# Four hole populations from pitch walking in crossed spacers

## Statement

Two gratings of spacer lines cross at right angles, and a hole is etched wherever a space of one lies over a space of the other. Let the spaces of the first grating alternate between $s(1+e)$ and $s(1-e)$, and those of the second between $s(1+f)$ and $s(1-f)$, with $0\le e<1$ and $0\le f<1$. Then the holes fall into four equally common populations with areas

$$A_{\sigma\tau}=s^2(1+\sigma e)(1+\tau f),\qquad \sigma,\tau=\pm1. \tag{1}$$

The mean area and the relative area variance are

$$\langle A\rangle=s^2,\qquad V\equiv\frac{\langle A^2\rangle-\langle A\rangle^2}{\langle A\rangle^2}=e^2+f^2+e^2f^2. \tag{2}$$

The four areas are all different when $e$ and $f$ are nonzero and unequal. For $e=f>0$ two populations share one area, and three areas occur in the proportions 1:2:1.

**Premises and conventions.** Edges are straight and sidewalls vertical. Both gratings are periodic and have the same mean space $s$. The etch transfers each opening without changing its size. The first grating sets the side of a hole along $x$, the second its side along $y$. Brackets denote an average with equal weight for each hole, taken over a whole number of periods in each direction, and the variance is that of this complete population. The *walking amplitude* is the departure of a space from the mean space: $se$ along $x$ and $sf$ along $y$. Wide and narrow spaces therefore differ by twice the amplitude.

## Problem 1. Origin of the alternating spaces

Mandrel lines of width $m$ repeat with period $P$. A spacer of thickness $t$ is formed on each sidewall, with $P>m+2t$, and the mandrels are removed. Show that the remaining spaces alternate between $s+w$ and $s-w$, where

$$s=\frac P2-t,\qquad w=\left|m+t-\frac P2\right|. \tag{3}$$

Find how errors in $m$ and $t$ change $s$ and $w$.

**Solution.** Place one mandrel on $0<x<m$. Its spacers occupy $-t<x<0$ and $m<x<m+t$, and the next spacer begins at $x=P-t$. Each period thus holds a core space, left by the mandrel, and a gap space between the spacers of neighbouring mandrels:

$$a_{\rm core}=m,\qquad a_{\rm gap}=P-m-2t.$$

Half their sum is $P/2-t$, and half their difference is $m+t-P/2$, which proves (3). Both spaces are positive, so $e=w/s$ is less than 1. The centre-to-centre distances of successive spacers are $a_{\rm core}+t$ and $a_{\rm gap}+t$, that is, $P/2\pm w$. This alternation is the pitch walking.

A design with equal spaces has $m_0+t_0=P/2$. Setting $m=m_0+\delta m$ and $t=t_0+\delta t$ at fixed $P$ gives

$$s=m_0-\delta t,\qquad w=|\delta m+\delta t|.$$

A mandrel error alone produces walking at unchanged mean space. A spacer error alone produces walking and also shifts the mean space.

## Problem 2. The four populations

Prove (1), show that each population contains one quarter of the holes, and determine how many different areas occur.

**Solution.** Number the spaces of the two gratings by integers $i$ and $j$, with even numbers for the wide spaces, and put $\sigma=(-1)^i$ and $\tau=(-1)^j$. Hole $(i,j)$ is a rectangle with sides $s(1+\sigma e)$ and $s(1+\tau f)$, whose product is (1).

A block of two by two neighbouring holes contains each sign pair $(\sigma,\tau)$ once. Such blocks tile the array, so each population has weight $1/4$. Translating either grating moves the holes without changing their sides. A translational overlay error between the gratings therefore changes neither the areas nor the weights.

Name the axes so that $e\ge f$. Subtraction gives

$$\begin{aligned}
A_{++}-A_{+-}&=2s^2f(1+e),\\
A_{+-}-A_{-+}&=2s^2(e-f),\\
A_{-+}-A_{--}&=2s^2f(1-e).
\end{aligned}$$

None of these differences is negative, so the areas are ordered, and four cases follow:

- For $e>f>0$ there are four different areas.
- For $e=f>0$ the middle two coincide, leaving three areas with weights $1/4$, $1/2$ and $1/4$. The two middle populations are congruent rectangles, a quarter turn apart.
- For $e>f=0$ there are two areas, each with weight $1/2$.
- For $e=f=0$ all holes are equal.

## Problem 3. Mean, variance and asymmetry

Prove (2). Show also that the relative departure $u=A/s^2-1$ has the third moment $\langle u^3\rangle=6e^2f^2$.

**Solution.** Expanding (1) gives

$$u=\sigma e+\tau f+\sigma\tau\,ef. \tag{4}$$

The first term alternates along $x$, the second along $y$, and the third forms a checkerboard. Over the four sign pairs,

$$\langle\sigma\rangle=\langle\tau\rangle=\langle\sigma\tau\rangle=0.$$

Hence $\langle u\rangle=0$ and $\langle A\rangle=s^2$. At fixed $s$, the mean area carries no information about the walking.

Each of the three sign factors $\sigma$, $\tau$ and $\sigma\tau$ has square 1. The product of any two different ones equals the third and averages to zero. The cross terms of $u^2$ therefore drop out, leaving

$$V=\langle u^2\rangle=e^2+f^2+e^2f^2=(1+e^2)(1+f^2)-1.$$

This completes the proof of (2) and identifies $e^2f^2$ as the contribution of the checkerboard.

In $u^3$, a product with a repeated sign factor reduces to a single sign factor and averages to zero. The remaining products contain each term of (4) once. There are $3!=6$ of them, each equal to $e\cdot f\cdot ef$, so $\langle u^3\rangle=6e^2f^2$. When both gratings walk, this moment is positive: the distribution is skewed towards large areas.

## Problem 4. Recovering the walking from the areas

Show that the four areas, labelled by their positions in a block, determine $s$, $e$ and $f$, and that they obey

$$A_{++}A_{--}=A_{+-}A_{-+}. \tag{5}$$

**Solution.** By Problem 3 the sum of the four areas is $4s^2$, which fixes $s$. Multiplying (4) by $\sigma$ or by $\tau$ and averaging gives $\langle\sigma u\rangle=e$ and $\langle\tau u\rangle=f$. Written out,

$$\begin{aligned}
e&=\frac{A_{++}+A_{+-}-A_{-+}-A_{--}}{4s^2},\\
f&=\frac{A_{++}-A_{+-}+A_{-+}-A_{--}}{4s^2}.
\end{aligned} \tag{6}$$

By (1), each side of (5) equals $s^4(1-e^2)(1-f^2)$. Four areas that violate (5) cannot arise from crossed gratings under the stated premises.

## Problem 5. Resistances of the filled holes

As a model of a via, fill each hole to height $H$ with an ohmic conductor whose resistivity $\rho$ is independent of size. Take the current as uniform along the axis and the interface resistance as zero, so that $R=\rho H/A$. With $R_0=\rho H/s^2$, show that the mean conductance is $1/R_0$, while

$$\frac{\langle R\rangle}{R_0}=\frac{1}{(1-e^2)(1-f^2)},\qquad \frac{R_{\max}}{R_{\min}}=\frac{(1+e)(1+f)}{(1-e)(1-f)}. \tag{7}$$

**Solution.** The conductance is proportional to $A$, so (2) gives $\langle1/R\rangle=1/R_0$. The resistance is

$$R=\frac{R_0}{(1+\sigma e)(1+\tau f)}.$$

Because the four sign pairs have equal weights, its average factorises into an average over $\sigma$ and one over $\tau$. The first is

$$\frac12\left(\frac1{1+e}+\frac1{1-e}\right)=\frac1{1-e^2},$$

and the second has $f$ in place of $e$. Their product gives $\langle R\rangle/R_0$. By the ordering in Problem 2, the ratio of the extreme resistances is $A_{++}/A_{--}$, which gives the second formula.

The four vias of a block connected in parallel thus have resistance $R_0/4$ whatever the walking. Connected in series they have resistance $4\langle R\rangle$, which grows with $e$ and $f$.

## Problem 6. A budget for the walking

Let $e=f$ and choose a tolerance $0<c<1$. Show that the relative standard deviation $\sqrt V$ is at most $c$ when $e\le e_{\rm rms}$, and that each hole has $|u|\le c$ when $e\le e_{\rm all}$, where

$$e_{\rm rms}=\sqrt{\sqrt{1+c^2}-1},\qquad e_{\rm all}=\sqrt{1+c}-1. \tag{8}$$

**Solution.** For $e=f$ the variance is $V=(1+e^2)^2-1$, which increases with $e$. Solving $V=c^2$ gives $e_{\rm rms}$.

By (4), the departures of the three areas are $2e+e^2$, $-e^2$ and $-(2e-e^2)$. The first has the largest magnitude, so the large holes reach the tolerance first. Solving $2e+e^2=c$ gives $e_{\rm all}$. A root mean square cannot exceed the largest magnitude in the average, so $e_{\rm all}\le e_{\rm rms}$.

## Problem 7. Spaces of 10 nm with 1.5 nm walking in both directions

Both gratings have a mean space of 10 nm and a walking amplitude of 1.5 nm. Show that three areas result, with a relative standard deviation of 21.3 %. Find the mandrel dimensions for an assumed spacer thickness of 10 nm and the resistances of the model vias. Compare the walking with the budgets for an assumed tolerance $c$ of 0.1. Finally, find the spread if 1.5 nm is instead the difference between wide and narrow spaces.

**Solution.** The relative amplitudes are $e=f=$ 0.15, and the spaces alternate between 11.5 nm and 8.5 nm. With the assumed spacer, (3) gives a mandrel period of 40 nm. A mandrel width equal to either space produces this walking.

Equation (1) and $R/R_0=s^2/A$ give the populations, each with weight $1/4$:

| $(\sigma,\tau)$ | Side along $x$ (nm) | Side along $y$ (nm) | Area (nm²) | $u$ (%) | $R/R_0$ |
|---|---|---|---|---|---|
| $(+,+)$ | 11.5 | 11.5 | 132.25 | 32.25 | 0.756 |
| $(+,-)$ | 11.5 | 8.5 | 97.75 | -2.25 | 1.023 |
| $(-,+)$ | 8.5 | 11.5 | 97.75 | -2.25 | 1.023 |
| $(-,-)$ | 8.5 | 8.5 | 72.25 | -27.75 | 1.384 |

The array consists of large squares, small squares and rectangles in two orientations. The rectangles share one area, so three areas occur in the proportions 1:2:1. The mean is 100 nm², and three quarters of the holes lie below it.

Equation (2) gives $V=2e^2+e^4=$ 0.04551, of which the checkerboard term supplies 1.11 %. The standard deviation of the area is 21.3 nm², or 21.3 % of the mean.

By (7), the mean resistance of the model vias is 1.047 times $R_0$, and the largest resistance is 1.83 times the smallest.

By (8), the assumed tolerance allows an amplitude of 0.706 nm if it limits the standard deviation, and 0.488 nm if it limits each hole. The amplitude of 1.5 nm exceeds both budgets.

If 1.5 nm is instead the difference between wide and narrow spaces, the amplitude is 0.75 nm and $e=f=$ 0.075. Equation (2) then gives a relative standard deviation of 10.6 %, and this smaller amplitude also exceeds both budgets.

Compared with the standard deviation $\sqrt V$, the departures $|u|$ of the large and the small holes rise faster with the walking amplitude $w$, as the plot shows for $e=f=w/s$ at a fixed mean space of 10 nm. The large holes reach the tolerance of 10 % first, at $w=se_{\rm all}=$ 0.488 nm, while $\sqrt V$ reaches it only at $w=se_{\rm rms}=$ 0.706 nm. Between these two marked budgets the array meets the limit on the standard deviation although its large holes lie outside the tolerance.

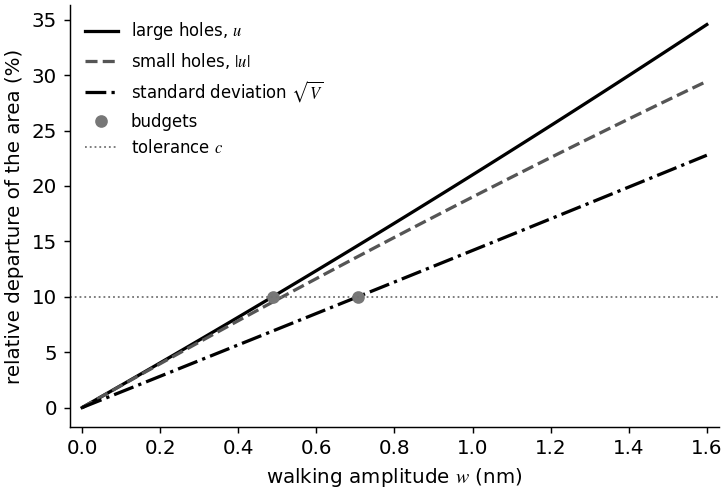

